# Spectral narrowing in an ArF oscillator: response to changes of pulse, cavity and filter

## Question

A model ArF oscillator has a stretched gain duration $\tau$ = 60 ns. Its round-trip time is assumed to be $t_r$ = 7.5 ns, so the light completes $N=\tau/t_r$ = 8 trips. Once per trip the intensity spectrum is multiplied by the Lorentzian transmission

$$T_L=\frac{1}{1+y^2},\qquad y=\frac{2(\lambda-\lambda_0)}{D},$$

where $\lambda_0$ is the centre wavelength. The full width at half maximum (FWHM) of the filter is assumed to be $D$ = 0.8 pm. All results belong to this model, with the following premises.

- The starting spectrum is flat, and no spontaneous emission is added later.
- The gain factor $G_j$ of trip $j$ is independent of wavelength. It may differ from trip to trip.
- The spectrum is a continuous function of wavelength, with the longitudinal modes unresolved.
- Widths refer to the light that has completed all $N$ trips.

Derive the FWHM $w$ of the line. Then predict the effect of each change below, first by reasoning and then by calculation. Each change starts from the reference state above.

**(a)** The gain duration is halved to 30 ns.

**(b)** The cavity is lengthened, so that the round-trip time becomes 10 ns.

**(c)** The filter is narrowed to 0.6 pm, first alone and then together with change (b).

**(d)** Every gain factor is multiplied by $g$ = 1.2 at fixed gain duration.

**(e)** The filter is replaced by a Gaussian one of the same FWHM. Consider both $w$ and the width $W$ of the central interval that holds the fraction $f$ = 95 % of the energy. Repeat the comparison of $W$ for the gain duration of (a).

**(f)** The gain duration is stretched until $w$ is halved.

## Solution

### Width after $N$ trips

Each trip multiplies the spectrum by $G_jT_L$. A flat starting spectrum $S_0$ therefore becomes

$$S_N(y)=S_0\,G_1G_2\cdots G_N\,(1+y^2)^{-N}.\tag{1}$$

The maximum lies at $y=0$, and half of it is reached where $(1+y^2)^N=2$. An interval from $-y$ to $+y$ spans the wavelength range $Dy$, so

$$w=D\sqrt{2^{1/N}-1}.\tag{2}$$

With $u=(\ln 2)/N$ this reads $w=D\sqrt{e^u-1}$. Since $(e^u-1)/u$ tends to 1 from above as $u\to0$, the width approaches $D\sqrt{(\ln 2)/N}$ from above at large $N$. In the reference state Eq. (2) gives $w_0$ = 0.241 pm. The limiting form gives 0.235 pm, which is 2.2 % lower.

### A rule for the predictions

By Eq. (2), $w$ is proportional to $D$. To find the response to $N$, treat $N$ as continuous and define

$$\sigma=-\frac{\partial\ln w}{\partial\ln N}=\frac{u}{2(1-e^{-u})}.$$

The derivative of $u/(1-e^{-u})$ is $[1-(1+u)e^{-u}]/(1-e^{-u})^2$, which is positive because $e^u>1+u$. Hence $\sigma$ rises with $u$, from $1/2$ for $N\to\infty$ to $\ln 2$ at $N=1$. In the reference state $\sigma$ = 0.522.

Integrating over $\ln N$ between $N/k$ and $N$, with $k>1$ and $N/k\ge1$, gives

$$k^{1/2}<\frac{w(N/k)}{w(N)}<k^{\ln 2}.\tag{3}$$

### (a) Half the gain duration

*Reasoning.* The light is filtered half as often, so the line broadens. With $k=2$, Eq. (3) puts the increase between 41.4 % and 61.7 %. The reference value of $\sigma$ is nearer to $1/2$ than to $\ln 2$, which suggests the lower part of this range.

*Calculation.* Factorising $2^{2/N}-1=(2^{1/N}-1)(2^{1/N}+1)$ gives

$$\frac{w(N/2)}{w(N)}=\sqrt{2^{1/N}+1}.$$

The ratio is 1.45, and the width rises by 44.6 % to 0.348 pm.

### (b) Longer cavity

*Reasoning.* The round-trip time enters through $N=\tau/t_r$. Raising it by the factor $4/3$ removes a quarter of the trips, so the line broadens. With $k=4/3$ the increase lies between 15.5 % and 22.1 %.

*Calculation.* For $N$ = 6, Eq. (2) gives 0.280 pm, an increase of 16.3 %.

### (c) Narrower filter

*Reasoning.* The width follows $D$ in proportion, so the narrower filter alone multiplies it by $3/4$. Combined with (b), two effects compete: $D$ falls by the factor $4/3$ and $t_r$ rises by the same factor. The filter acts with exponent 1 and the cavity with an exponent below $\ln 2<1$, so the line narrows. By Eq. (3) the decrease lies between 8.4 % and 13.4 %.

*Calculation.* The filter alone gives 0.181 pm. Both changes together give 0.210 pm, a decrease of 12.8 %. The longer cavity breaks even with the reference state at a filter width equal to $D$ divided by the width ratio of (b), which is 0.688 pm.

### (d) Higher gain

*Reasoning.* The gain factors stand in Eq. (1) as a prefactor independent of $y$. They cancel from $S_N(y)/S_N(0)$, so the shape of the line is unchanged.

*Calculation.* The spectrum rises at every wavelength by $g^N$ = 4.30, and the width stays at 0.241 pm.

### (e) Gaussian filter

The Gaussian filter of FWHM $D$ is $T_G=2^{-y^2}$.

*Reasoning for $w$.* The half-maximum points of $T^N$ lie where a single pass transmits $2^{-1/N}$. For $N>1$ this exceeds $1/2$, so these points have $|y|<1$. The convex function $2^s$ lies below its chord $1+s$ for $0<s<1$. With $s=y^2$ it follows that $T_G>T_L$ for $0<|y|<1$. The Gaussian filter cuts less in this range, and the line broadens.

*Calculation of $w$.* The condition $2^{-Ny^2}=1/2$ gives

$$w_G=\frac{D}{\sqrt N},\qquad \frac{w_G}{w}=\frac{1}{\sqrt{N\,(2^{1/N}-1)}}.\tag{4}$$

The ratio is 1 at $N=1$ and tends to $1/\sqrt{\ln 2}$ = 1.20 at large $N$. In the reference state $w_G$ = 0.283 pm, an increase of 17.5 %.

*Reasoning for $W$.* The energy width also depends on the wings, and for $|y|>1$ the order of the filters is reversed: $T_G<T_L$. After a single trip the slowly falling Lorentzian wings should make its $W$ the larger one. For large $N$, put $y=v/\sqrt N$. The Lorentzian line $(1+v^2/N)^{-N}$ then tends to $e^{-v^2}$, while the Gaussian line is $e^{-v^2\ln 2}$, which is wider by $1/\sqrt{\ln 2}$. The sign of the response should therefore change with $N$.

*Calculation of $W$.* For the Lorentzian filter $W_L=DY$, where $Y$ solves

$$\int_0^Y\frac{dy}{(1+y^2)^N}=f\int_0^\infty\frac{dy}{(1+y^2)^N}.$$

In terms of the hypergeometric and gamma functions this is

$$Y\,{}_2F_1\!\left(\tfrac12,N;\tfrac32;-Y^2\right)=f\,\frac{\sqrt\pi\,\Gamma(N-\tfrac12)}{2\,\Gamma(N)}.$$

For $N=1$ it reduces to $Y=\tan(\pi f/2)$. For the Gaussian filter the corresponding condition gives

$$W_G=\frac{zD}{\sqrt{N\ln 2}},\qquad \operatorname{erf}z=f,$$

with $z$ = 1.386. The results are:

| Case | $N$ | $W_L$ (pm) | $W_G$ (pm) | Change (%) |
|---|---|---|---|---|
| Single trip | 1 | 10.2 | 1.33 | -86.9 |
| Duration of (a) | 4 | 0.715 | 0.666 | -6.9 |
| Reference duration | 8 | 0.440 | 0.471 | +6.9 |

The Gaussian filter lowers $W$ at 30 ns and raises it at 60 ns, although it raises the FWHM at both durations.

The change in the FWHM stays positive over the whole plotted range, while the change in the energy width passes from negative to positive between 30 ns and 60 ns. The curves show these relative changes on replacing the Lorentzian filter by the Gaussian one of the same FWHM, against the gain duration, with $t_r$ = 7.5 ns, $f$ = 95 % and $N=\tau/t_r$ treated as continuous. At long durations both approach the same limit $1/\sqrt{\ln 2}-1$ = 20.1 %, the energy width more slowly.

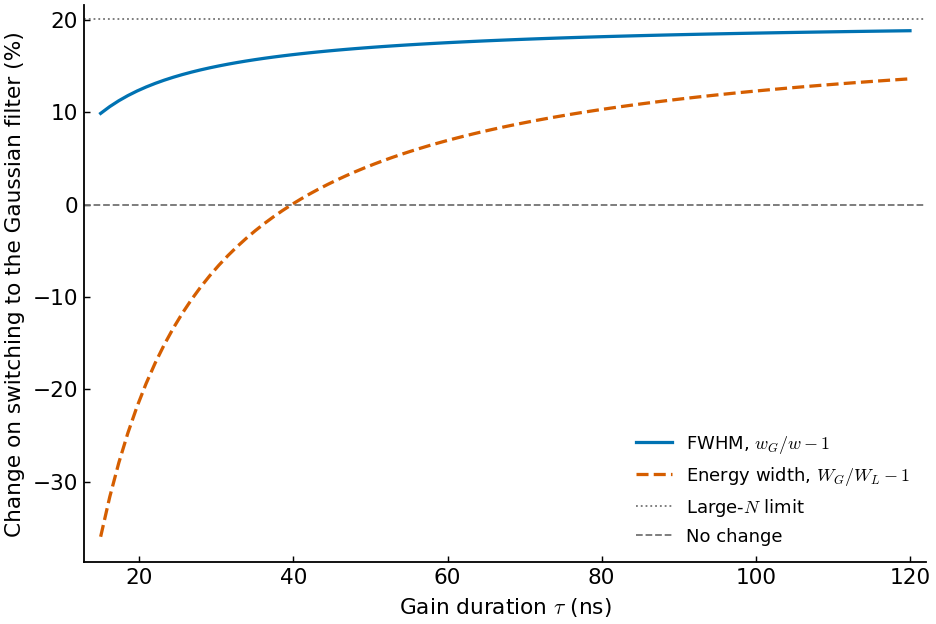

### (f) Stretching to half the width

*Reasoning.* Let the number of trips grow by the factor $k$. Applied between $N$ and $kN$, Eq. (3) requires $k^{1/2}<2<k^{\ln 2}$, that is, $e<k<4$.

*Calculation.* Solving Eq. (2) for $N$ gives

$$N=\frac{\ln 2}{\ln(1+w^2/D^2)}.$$

For $w=w_0/2$ this is 30.98, so $k$ = 3.87. The smallest sufficient whole number of trips is 31, which takes a gain duration of 232.5 ns.

### Summary of the FWHM

| Change | $N$ | FWHM (pm) | Response (%) |
|---|---|---|---|
| Reference | 8 | 0.241 | 0 |
| (a) Half the duration | 4 | 0.348 | +44.6 |
| (b) Longer cavity | 6 | 0.280 | +16.3 |
| (c) Narrower filter | 8 | 0.181 | -25.0 |
| (b) and (c) together | 6 | 0.210 | -12.8 |
| (d) Higher gain | 8 | 0.241 | 0 |
| (e) Gaussian filter | 8 | 0.283 | +17.5 |
| (f) Further stretching | 31 | 0.120 | -50.0 |